# Charge-sheet window of a germanium-on-silicon avalanche diode

**Claim.** An undoped germanium absorber sits on an undoped silicon multiplier, with a depleted acceptor sheet between them. The silicon operating field is $E_m$, and the germanium field must lie between $E_{\min}$ and $E_{\max}$. The sheet density $N_s$ then has to satisfy

$$\varepsilon_{Si}E_m-\varepsilon_{Ge}E_{\max}\;\le\; qN_s\;\le\;\varepsilon_{Si}E_m-\varepsilon_{Ge}E_{\min}.$$

I reduce the diode to one unknown potential, solve it, and then check the answer against a charge layer of arbitrary profile.

## Conventions and premises

The coordinate $x$ runs from the p$^+$ contact on the germanium, through the absorber and the sheet, to the n$^+$ contact under the silicon. The p$^+$ contact is at potential 0 and the n$^+$ contact at $V>0$. Here $V$ is the full electrostatic potential difference, that is, the reverse bias plus the built-in part. I write $E=d\phi/dx$, so $E$ is positive and electrons drift towards $+x$, into the multiplier.

- The permittivities $\varepsilon_{Ge}$ and $\varepsilon_{Si}$ include $\varepsilon_0$, and $q>0$ is the elementary charge.
- $N_s$ counts ionised acceptors per area. If a fraction $f$ of the acceptors is ionised, the acceptor dose to be placed is $N_s/f$.
- Mobile charge and fixed interface charge are left out, and the layers are laterally uniform.
- Light at 1310 nm creates its electron-hole pairs in the germanium. The diode is at 125 K, and the three fields $E_m$, $E_{\min}$, $E_{\max}$ are the design values for that temperature.

## One node, two capacitors

The smallest model has three plates: the two contacts and the sheet. The potential $\phi$ of the sheet is the single unknown. With thicknesses $d_a$ (absorber) and $d_m$ (multiplier), the fields are

$$E_a=\frac{\phi}{d_a},\qquad E_m=\frac{V-\phi}{d_m}.$$

The sheet carries the charge $-qN_s$ per area. Gauss's law, in the form $d(\varepsilon E)/dx=-\rho$, gives across the sheet

$$\varepsilon_{Si}\frac{V-\phi}{d_m}-\varepsilon_{Ge}\frac{\phi}{d_a}=qN_s .$$

This is linear in $\phi$. Solving it and inserting the result in the two fields gives

$$E_a=\frac{\varepsilon_{Si}V-d_m\,qN_s}{\varepsilon_{Si}d_a+\varepsilon_{Ge}d_m},\qquad
E_m=\frac{\varepsilon_{Ge}V+d_a\,qN_s}{\varepsilon_{Si}d_a+\varepsilon_{Ge}d_m}.$$

At fixed bias, more sheet charge lowers the germanium field and raises the silicon field.

The design question holds $E_m$ fixed instead and lets the bias follow the dose. The node equation then reads

$$E_a=\frac{\varepsilon_{Si}E_m-qN_s}{\varepsilon_{Ge}},\qquad V=E_md_m+E_ad_a .$$

$E_a$ falls strictly with $N_s$. Hence $E_a\le E_{\max}$ is equivalent to the lower bound on $qN_s$, and $E_a\ge E_{\min}$ is equivalent to the upper bound. The window is therefore both necessary and sufficient within the model. The thicknesses have dropped out of it; they enter through the bias. If the lower bound comes out negative, an acceptor sheet starts at $N_s=0$ instead.

The width of the window is

$$\Delta N_s=\frac{\varepsilon_{Ge}(E_{\max}-E_{\min})}{q},$$

which does not contain $E_m$. The silicon field sets where the window lies, and the germanium limits set how wide it is.

## Numbers

I use a model diode. Its assumed parameters are:

| Quantity | Assumed value |
|---|---|
| relative permittivity, silicon layer | 12 |
| relative permittivity, germanium layer | 16 |
| $E_m$ | 3.5 × 10⁵ V/cm |
| $E_{\min}$ | 2 × 10⁴ V/cm |
| $E_{\max}$ | 10⁵ V/cm |
| $d_a$ | 1000 nm |
| $d_m$ | 1000 nm |

The window is then

- lower edge: 1.44 × 10¹² cm$^{-2}$, at $V=$ 45 V;
- upper edge: 2.14 × 10¹² cm$^{-2}$, at $V=$ 37 V;
- width: 7.07 × 10¹¹ cm$^{-2}$.

The lower dose needs the higher bias, because more field is left in the germanium. Three trial doses, each with the bias adjusted to give the same $E_m$, show the two ways to miss:

| $N_s$ (cm$^{-2}$) | $E_a$ (V/cm) | $V$ (V) | Outcome |
|---|---|---|---|
| 1.2 × 10¹² | 1.27 × 10⁵ | 47.7 | germanium field too high |
| 1.8 × 10¹² | 5.89 × 10⁴ | 40.9 | inside the window |
| 2.2 × 10¹² | 1.37 × 10⁴ | 36.4 | germanium field too low |

## What the lower field limit buys at this temperature

I want to tie $E_{\min}$ to the collection of photoelectrons. Take an electron created at $x$ in the absorber. It drifts and diffuses in the uniform field $E_a$ until it reaches either the p$^+$ contact, where it is lost, or the sheet plane, where I count it as collected. I assume no recombination and the nondegenerate Einstein relation. The collection probability $P(x)$ obeys

$$P''+\frac{P'}{\ell}=0,\qquad \ell=\frac{k_BT}{qE_a},\qquad P(0)=0,\quad P(d_a)=1,$$

with the solution

$$P(x)=\frac{1-e^{-x/\ell}}{1-e^{-d_a/\ell}} .$$

For pairs created uniformly through the absorber, averaging $1-P$ gives the lost fraction

$$\Lambda(y)=\frac1y-\frac1{e^y-1},\qquad y=\frac{d_a}{\ell}=\frac{qE_ad_a}{k_BT}.$$

Its derivative is

$$\Lambda'(y)=\frac{1}{4\sinh^2(y/2)}-\frac1{y^2}<0,$$

because $\sinh(y/2)>y/2$ for $y>0$. The loss thus falls as the field rises, and a loss budget becomes a lower limit on $E_a$.

At 125 K and $E_a=E_{\min}$ the length $\ell$ is 5.39 nm and the lost fraction is 0.539 %. This meets an assumed budget of 1 %, and by the monotonic fall every dose inside the window meets it too.

## Comparison with the general statement

The node model puts the acceptors on a plane. Now I let them fill a layer of thickness $t$ on the silicon side, with any depleted profile $N(s)$, where $s$ is measured from the germanium interface. The multiplier of thickness $d_m$ follows after this layer. Without interface charge $\varepsilon E$ is continuous at the interface, so inside the layer

$$\varepsilon_{Si}E(s)=\varepsilon_{Ge}E_a+q\int_0^sN(s')\,ds' .$$

At $s=t$ the field is $E_m$ and the integral is $N_s$:

$$\varepsilon_{Si}E_m-\varepsilon_{Ge}E_a=qN_s .$$

This is the node equation again. The window is therefore the same for every such profile, and the one-node model reproduces the general statement without approximation.

The bias is what changes. Integrating $E(s)$ over the layer, and exchanging the order of the double integral, gives the additional drop

$$V_c=\frac{t\,\varepsilon_{Ge}E_a+qN_s(t-\bar s)}{\varepsilon_{Si}},\qquad \bar s=\frac1{N_s}\int_0^t sN(s)\,ds .$$

For a uniform profile $\bar s=t/2$, and this becomes

$$V_c=\frac t2\left(\frac{\varepsilon_{Ge}}{\varepsilon_{Si}}E_a+E_m\right).$$

With an assumed $t$ of 100 nm and the middle trial dose, $V_c$ is 2.14 V. The total potential difference rises from 40.9 V to 43.0 V, while the dose and both undoped-layer fields stay as they were.

## Two ways the window shrinks

**A range of operating fields.** Suppose I scan the bias at fixed dose, so that the silicon field runs from $E_m$ to $E_m+\delta$. Differencing the node equation gives a germanium rise of $(\varepsilon_{Si}/\varepsilon_{Ge})\delta$ and a bias swing

$$\delta V=\delta\left(d_m+\frac{\varepsilon_{Si}}{\varepsilon_{Ge}}d_a\right).$$

The upper limit on the dose is set at the low end of the scan and the lower limit at the high end:

$$\varepsilon_{Si}(E_m+\delta)-\varepsilon_{Ge}E_{\max}\le qN_s\le\varepsilon_{Si}E_m-\varepsilon_{Ge}E_{\min}.$$

A solution exists if and only if $\varepsilon_{Si}\delta\le\varepsilon_{Ge}(E_{\max}-E_{\min})$. For an assumed $\delta$ of 2 × 10⁴ V/cm the swing in the plane-sheet model is 3.50 V, and the lower edge moves up to 1.57 × 10¹² cm$^{-2}$. The middle trial dose still fits. The largest $\delta$ for which any dose fits is 1.07 × 10⁵ V/cm.

Over what range of silicon fields does one dose keep the germanium field within its limits? The two edges of the window are plotted against the silicon field, with $E_{\min}$ = 2 × 10⁴ V/cm, $E_{\max}$ = 10⁵ V/cm and the relative permittivities 12 (silicon) and 16 (germanium) held fixed. The horizontal line of the middle trial dose lies between the edges from 2.98 × 10⁵ to 4.05 × 10⁵ V/cm, and the assumed scan, marked by the vertical lines, falls inside this range.

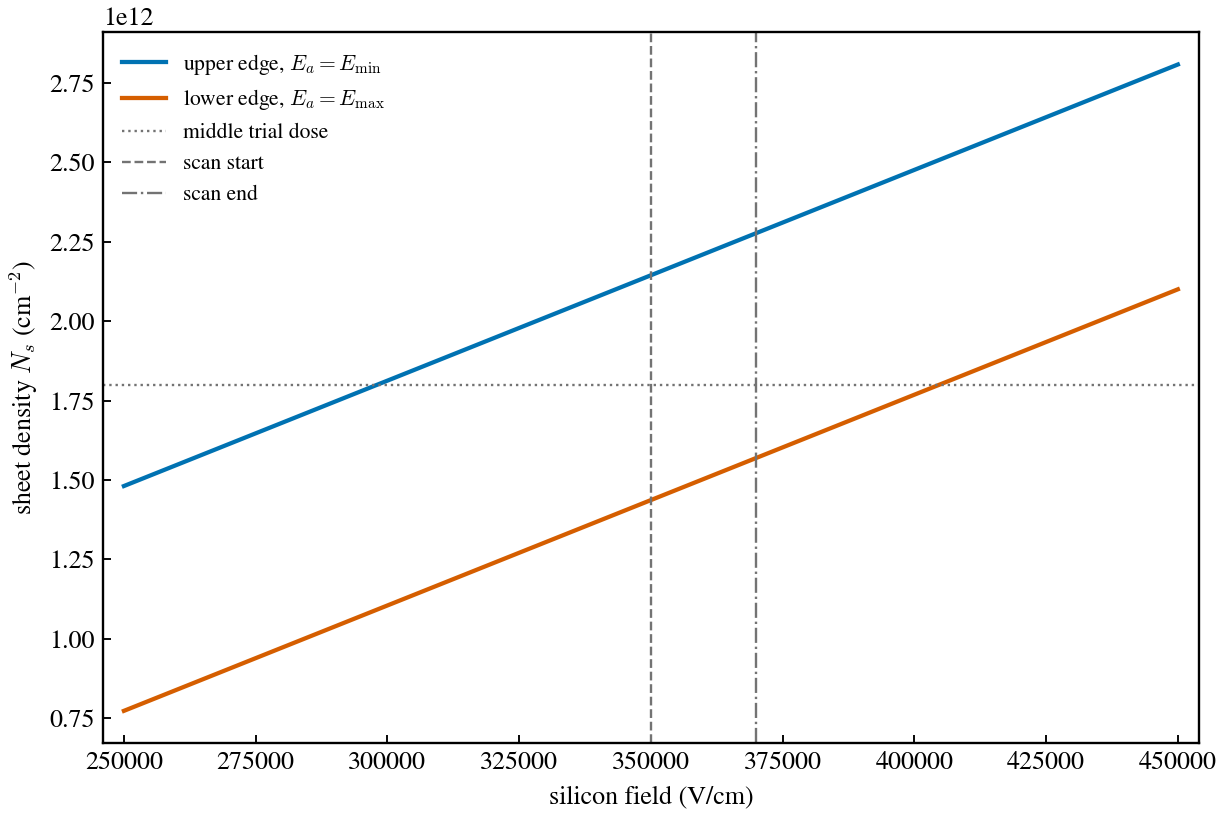

**Acceptors in the absorber.** Let the germanium hold a uniform density $N_b$ of ionised acceptors. Its field then rises from the p$^+$ contact to the sheet by $qN_bd_a/\varepsilon_{Ge}$. The ceiling applies at the sheet and the floor at the contact, so the lower edge stays and the upper edge drops:

$$\varepsilon_{Si}E_m-\varepsilon_{Ge}E_{\max}\le qN_s\le\varepsilon_{Si}E_m-\varepsilon_{Ge}E_{\min}-qN_bd_a .$$

With an assumed $N_b$ of 10¹⁵ cm$^{-3}$ the upper edge falls to 2.04 × 10¹² cm$^{-2}$. The window shrinks to a single dose at

$$N_b=\frac{\varepsilon_{Ge}(E_{\max}-E_{\min})}{q\,d_a},$$

which is 7.07 × 10¹⁵ cm$^{-3}$ here. Setting $N_b=0$ returns the window of the claim, which shows where the premise of an undoped absorber enters.